# FHIP impedance as a memory function: coupling and band mass from two reactive readings

**Setting.** One electron moves in the conduction band of a model polar gate oxide at zero temperature and couples to a single longitudinal optical phonon branch of frequency $\omega$. Units are $\hbar=m_b=\omega=1$, where $m_b$ is the band mass. The charge is $-e$, fields vary as $e^{-izt}$, and $\sigma$ is the current per field of one carrier. Carriers of density $n$ are taken as independent, so their conductivity is $n\sigma$.

The interaction is that of Fröhlich,
$$H_I=\sum_{\mathbf k}\left(V_k b_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right),\qquad |V_k|^2=\frac{2\sqrt2\,\pi\alpha}{\mathcal V k^2},$$
with coupling $\alpha$ and crystal volume $\mathcal V$. The trial model of Feynman binds the electron by a spring to a mass $M$. Its parameters are $w$, the frequency of $M$ with the electron held fixed, and $v\ge w$, the frequency of the relative motion, so that $1+M=v^2/w^2$.

## Statements

**1. Memory function.** Under the two FHIP premises named in Proof 1,
$$\sigma(z)=\frac{ie^2}{z-\Sigma(z)},\qquad \Sigma(z)=\frac1z\int_0^\infty dt\,(1-e^{izt})\,\mathrm{Im}\,S(t),$$
$$S(t)=\frac{2\alpha}{3\sqrt\pi}\,e^{it}D(t)^{-3/2},\qquad D(t)=\frac{w^2}{v^2}\left[R(1-e^{ivt})-it\right],\qquad R=\frac{v^2-w^2}{w^2v}.$$

**2. Reactive mass.** For real $0<\Omega<1$ the response is purely reactive, $\sigma=ie^2/[\Omega(1+\alpha g(\Omega))]$, with
$$g(\Omega)=\int_0^\infty d\tau\,\frac{2\sinh^2(\Omega\tau/2)}{\Omega^2}\,k(\tau),\qquad k(\tau)=\frac{2}{3\sqrt\pi}\left(\frac vw\right)^3\frac{e^{-\tau}}{[\tau+R(1-e^{-v\tau})]^{3/2}}.$$
As $\Omega\to0$, the factor $1+\alpha g$ becomes the Feynman mass ratio $1+\alpha g_0$, where $g_0=\frac12\int_0^\infty\tau^2k(\tau)\,d\tau$.

**3. Inversion.** Let $y_j=(m_b/m_e)(1+\alpha g_j)$ be the reactive masses, in electron masses, at frequencies $\Omega_1<\Omega_2<1$, with $g_j=g(\Omega_j)$. For fixed $v$ and $w$,
$$\alpha=\frac{y_2-y_1}{y_1g_2-y_2g_1},\qquad \frac{m_b}{m_e}=\frac{y_1g_2-y_2g_1}{g_2-g_1}.$$
A positive solution exists if and only if $1<y_2/y_1<g_2/g_1$, and it is then unique.

**4. Errors.** To first order in the data errors,
$$\frac{\delta\alpha}{\alpha}=A\left(\frac{\delta y_2}{y_2}-\frac{\delta y_1}{y_1}\right),\qquad A=\frac{(1+\alpha g_1)(1+\alpha g_2)}{\alpha(g_2-g_1)}\ \ge\ \frac{\sqrt{g_2}+\sqrt{g_1}}{\sqrt{g_2}-\sqrt{g_1}}.$$
A scale error common to both readings leaves $\alpha$ unchanged and multiplies $m_b$ by the same scale.

## The inverse problem

**Data.** In ordinary units the reading is $m(\Omega)=ne^2/[\Omega\,\mathrm{Im}(n\sigma)]$. The following values were made for this exercise and rounded as data are. The standard uncertainty of each mass is $s=0.003$ electron masses, and the two errors are independent.

| Photon energy (meV) | Reactive mass / $m_e$ |
|---|---|
| 12 | 0.761 |
| 54 | 0.977 |

The phonon energy is assumed to be 60 meV, and the trial parameters are assumed to be $v=3.42$ and $w=2.56$ in units of $\omega$. These three are held fixed. Wanted are $\alpha$, $m_b$ and the static polaron mass.

**Kernel values.** The reduced frequencies are $\Omega_1=0.200$ and $\Omega_2=0.900$. The substitution $\tau=x^2$ removes the square-root behaviour of the integrand at the origin, and quadrature gives
$$g_0=0.29615,\qquad g_1=0.30064,\qquad g_2=0.48110.$$
The data ratio $y_2/y_1=1.284$ lies between 1 and $g_2/g_1=1.600$, so Statement 3 supplies one positive solution.

**Inferred parameters.**
$$\alpha=2.98\pm0.13,\qquad m_b/m_e=0.401\pm0.009.$$
The amplification factor is $A=8.58$. Its lower bound for these two frequencies is 8.55, whatever the coupling.

The errors of the two parameters are correlated, with coefficient
$$\rho=-\frac{y_1g_1+y_2g_2}{\sqrt{y_1^2+y_2^2}\,\sqrt{g_1^2+g_2^2}}=-0.995.$$
A larger coupling with a lighter band therefore fits the readings nearly as well.

**Static mass.** Elimination of $\alpha$ and $m_b$ gives
$$\frac{m_0}{m_e}=\frac{m_b}{m_e}(1+\alpha g_0)=y_1-c\,(y_2-y_1),\qquad c=\frac{g_1-g_0}{g_2-g_1}.$$
Its standard uncertainty is $s\sqrt{(1+c)^2+c^2}$. The result is $m_0/m_e=0.756\pm0.003$, whose relative uncertainty is smaller than that of either $\alpha$ or $m_b$.

**Ionic screening.** Let $\varepsilon_\infty$ and $\varepsilon_s$ be the high-frequency and static relative permittivities. The definition of the Fröhlich coupling in ordinary units,
$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m_b}{2\hbar\omega}}\;P,\qquad P=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s},$$
gives $P=\alpha\sqrt{\hbar\omega\,m_e/(\mathrm{Ry}\,m_b)}$, where Ry is the Rydberg energy. With $u_\alpha$ and $u_m$ the relative uncertainties of $\alpha$ and $m_b$, that of $P$ is
$$u_P=\sqrt{u_\alpha^2+\tfrac14u_m^2-\rho\,u_\alpha u_m}.$$
Since $\rho$ is negative, the correlation enlarges $u_P$. The model film has $P=0.313\pm0.017$.

**Change of trial action.** The same data are now inverted with other assumed trial parameters. For $v=w$ the kernel has the closed form
$$g(\Omega)=\frac{2}{3\Omega^2}\left(2-\sqrt{1-\Omega}-\sqrt{1+\Omega}\right),\qquad g_0=\frac16.$$

| Trial parameters | $\alpha$ | $m_b/m_e$ | $m_0/m_e$ |
|---|---|---|---|
| $v=3.42$, $w=2.56$ | 2.98 | 0.401 | 0.756 |
| $v=3.42$, $w=2.46$ | 2.62 | 0.412 | 0.756 |
| $v=w$ | 8.20 | 0.319 | 0.755 |

Between the first and last rows the inferred coupling more than doubles. In both alternative rows the static mass differs from the first by less than its standard uncertainty. The two readings thus fix $m_0$ for these three trial actions, whereas the value of $\alpha$ belongs to the trial action with which it was inferred.

The inferred coupling, band mass and static mass, each divided by its value at $w=2.56$, are plotted against $w$, with $v=3.42$, the phonon energy and both readings held fixed. As $w$ rises to $v$, the coupling grows to 2.75 times its reference value and the band mass falls to 0.796 times its own, while the static mass stays almost level.

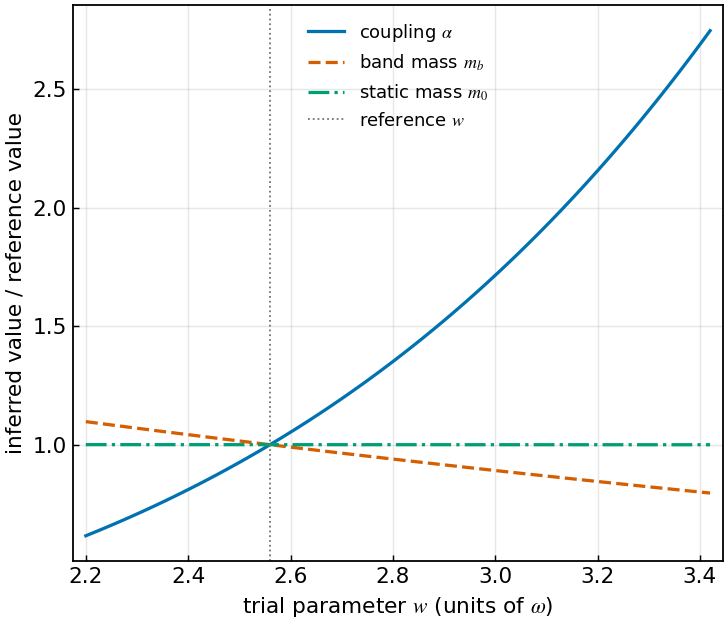

## Proofs

### Proof 1: the memory function

Write $\mathbf r(t)=\bar{\mathbf x}(t)+\boldsymbol\rho(t)$, where $\bar{\mathbf x}$ is the mean displacement caused by the field. The FHIP premises used here are:

- the mean phonon force is taken to second order in $V_k$, with phonon and electron correlators factorised;
- the fluctuation $\boldsymbol\rho$ has the correlators of the undriven trial model in its ground state.

Set $A_{\mathbf k}=V_kb_{\mathbf k}+V_k^*b^\dagger_{-\mathbf k}$, so that $H_I=\sum_{\mathbf k}A_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ and the force is $\mathbf F=-i\sum_{\mathbf k}\mathbf kA_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$. Linear response gives
$$\langle\mathbf F(t)\rangle=-i\int_0^\infty ds\,\langle[\mathbf F(t),H_I(t-s)]\rangle .$$

In the phonon vacuum $\langle A_{\mathbf k}(t)A_{-\mathbf k}(t-s)\rangle=|V_k|^2e^{-is}$, and the reverse order gives the complex conjugate.

For the electron, $e^{-i\mathbf k\cdot\boldsymbol\rho}$ acts on the trial ground state in two ways. It gives the centre of mass, whose total mass is $v^2/w^2$, the kinetic energy $k^2w^2/(2v^2)$. It also excites the oscillator of frequency $v$ and reduced mass $M/(1+M)$. The electron's share of the relative coordinate is $M/(1+M)$, so the excitation numbers have Poisson weights with mean
$$\lambda=\left(\frac{M}{1+M}\right)^2\frac{k^2(1+M)}{2Mv}=\frac{k^2(v^2-w^2)}{2v^3}.$$
The sum over excitation numbers is
$$\sum_{n=0}^\infty e^{-\lambda}\frac{\lambda^n}{n!}e^{-invs}=e^{-\lambda(1-e^{-ivs})}.$$
With the centre-of-mass phase, the correlator is $e^{-k^2D(s)^*/2}$. The reverse order gives $e^{-k^2D(s)/2}$.

Let $\boldsymbol\xi=\bar{\mathbf x}(t)-\bar{\mathbf x}(t-s)$. The commutator becomes a difference of complex conjugates times $e^{i\mathbf k\cdot\boldsymbol\xi}$:
$$\langle\mathbf F\rangle=2i\sum_{\mathbf k}\mathbf k|V_k|^2\int_0^\infty ds\,e^{i\mathbf k\cdot\boldsymbol\xi}\,\mathrm{Im}\left[e^{is}e^{-k^2D(s)/2}\right].$$
The term of order zero in $\boldsymbol\xi$ is odd in $\mathbf k$ and vanishes. In the linear term, the average over directions replaces $\mathbf k(\mathbf k\cdot\boldsymbol\xi)$ by $k^2\boldsymbol\xi/3$. Hence
$$\langle\mathbf F\rangle=-\int_0^\infty ds\,\boldsymbol\xi\,\mathrm{Im}\,S(s),\qquad S(s)=\frac23\sum_{\mathbf k}k^2|V_k|^2e^{is}e^{-k^2D(s)/2}.$$
The sum is a Gaussian integral,
$$\frac23\int_0^\infty\frac{k^2\,dk}{2\pi^2}\,2\sqrt2\,\pi\alpha\,e^{-k^2D/2}=\frac{2\alpha}{3\sqrt\pi}D^{-3/2},$$
which is the stated $S$.

For $\bar x\propto e^{-izt}$ the force is $-z\Sigma(z)\bar x$. Newton's law $-z^2\bar x=-eE-z\Sigma\bar x$ yields $\bar x=eE/[z(z-\Sigma)]$. The current $-e(-iz\bar x)$ divided by $E$ is $ie^2/(z-\Sigma)$. ∎

### Proof 2: the reactive mass

Write $\mathrm{Im}\,S=(S-\bar S)/2i$, where $\bar S(t)=[S(t^*)]^*$. In the quadrant $\mathrm{Re}\,t\ge0$, $\mathrm{Im}\,t\ge0$ one has $|e^{ivt}|\le1$, hence $\mathrm{Re}\,D\ge0$. Moreover $D\ne0$ for $t\ne0$: a zero of $\mathrm{Re}\,D$ requires real $t$ and $R(1-\cos vt)=0$, and then $\mathrm{Im}\,D=-(w^2/v^2)\,t$. The principal branch of $D^{-3/2}$ is therefore analytic there.

For $0<\Omega<1$ the factors $e^{it}$ and $e^{i(1+\Omega)t}$ are bounded in this quadrant. In the mirror quadrant $e^{-it}$ and $e^{-i(1-\Omega)t}$ are bounded. A large arc contributes at most a multiple of $|t|^{-1/2}$, and a small arc at most a multiple of $|t|^{1/2}$. Both vanish in the limit.

The $S$ term may thus be rotated to $t=i\tau$ and the $\bar S$ term to $t=-i\tau$. On these lines both functions equal $\alpha k(\tau)$, so
$$\Sigma(\Omega)=\frac{\alpha}{2\Omega}\int_0^\infty d\tau\left[(1-e^{-\Omega\tau})+(1-e^{\Omega\tau})\right]k(\tau)=-\alpha\,\Omega\,g(\Omega).$$
This is real, and $\Omega-\Sigma=\Omega(1+\alpha g)$. As $\Omega\to0$, $2\sinh^2(\Omega\tau/2)/\Omega^2\to\tau^2/2$, which gives $g_0$. ∎

### Proof 3: the inversion

The power series of $2\sinh^2(\Omega\tau/2)/\Omega^2$ in $\Omega^2$ has positive coefficients and $k>0$, so $g_2>g_1>0$. The ratio
$$r=\frac{y_2}{y_1}=\frac{1+\alpha g_2}{1+\alpha g_1},\qquad \frac{dr}{d\alpha}=\frac{g_2-g_1}{(1+\alpha g_1)^2}>0,$$
rises from 1 at $\alpha=0$ towards $g_2/g_1$ as $\alpha\to\infty$. This proves existence and uniqueness. Solving for $\alpha$, and then eliminating $\alpha m_b$ from the two readings, gives the formulas. ∎

### Proof 4: the errors

Division of $\delta r=(dr/d\alpha)\,\delta\alpha$ by $r$ gives
$$\frac{\delta r}{r}=\frac{g_2-g_1}{(1+\alpha g_1)(1+\alpha g_2)}\,\delta\alpha,\qquad \frac{\delta r}{r}=\frac{\delta y_2}{y_2}-\frac{\delta y_1}{y_1},$$
which is the stated law. A common scale cancels in $r$, and $m_b$ is linear in the readings. Expanding the product,
$$A=\frac{1/\alpha+\alpha g_1g_2+g_1+g_2}{g_2-g_1}.$$
The inequality of arithmetic and geometric means gives $1/\alpha+\alpha g_1g_2\ge2\sqrt{g_1g_2}$, with equality at $\alpha=1/\sqrt{g_1g_2}$. The numerator is then $(\sqrt{g_1}+\sqrt{g_2})^2$, which proves the bound.

For independent errors of equal size $s$, set $Q=y_1g_2-y_2g_1$. The gradients with respect to $(y_1,y_2)$ are
$$\nabla\alpha=\frac{g_2-g_1}{Q^2}(-y_2,\,y_1),\qquad \nabla\frac{m_b}{m_e}=\frac{1}{g_2-g_1}(g_2,\,-g_1).$$
Their lengths times $s$ are the standard uncertainties,
$$s_\alpha=s\,\frac{(g_2-g_1)\sqrt{y_1^2+y_2^2}}{Q^2},\qquad s_m=s\,\frac{\sqrt{g_1^2+g_2^2}}{g_2-g_1}.$$
The cosine of the angle between the gradients is $\rho$. Finally, $\delta P/P=\delta\alpha/\alpha-\frac12\delta m_b/m_b$, and the mean square of this expression is $u_P^2$. ∎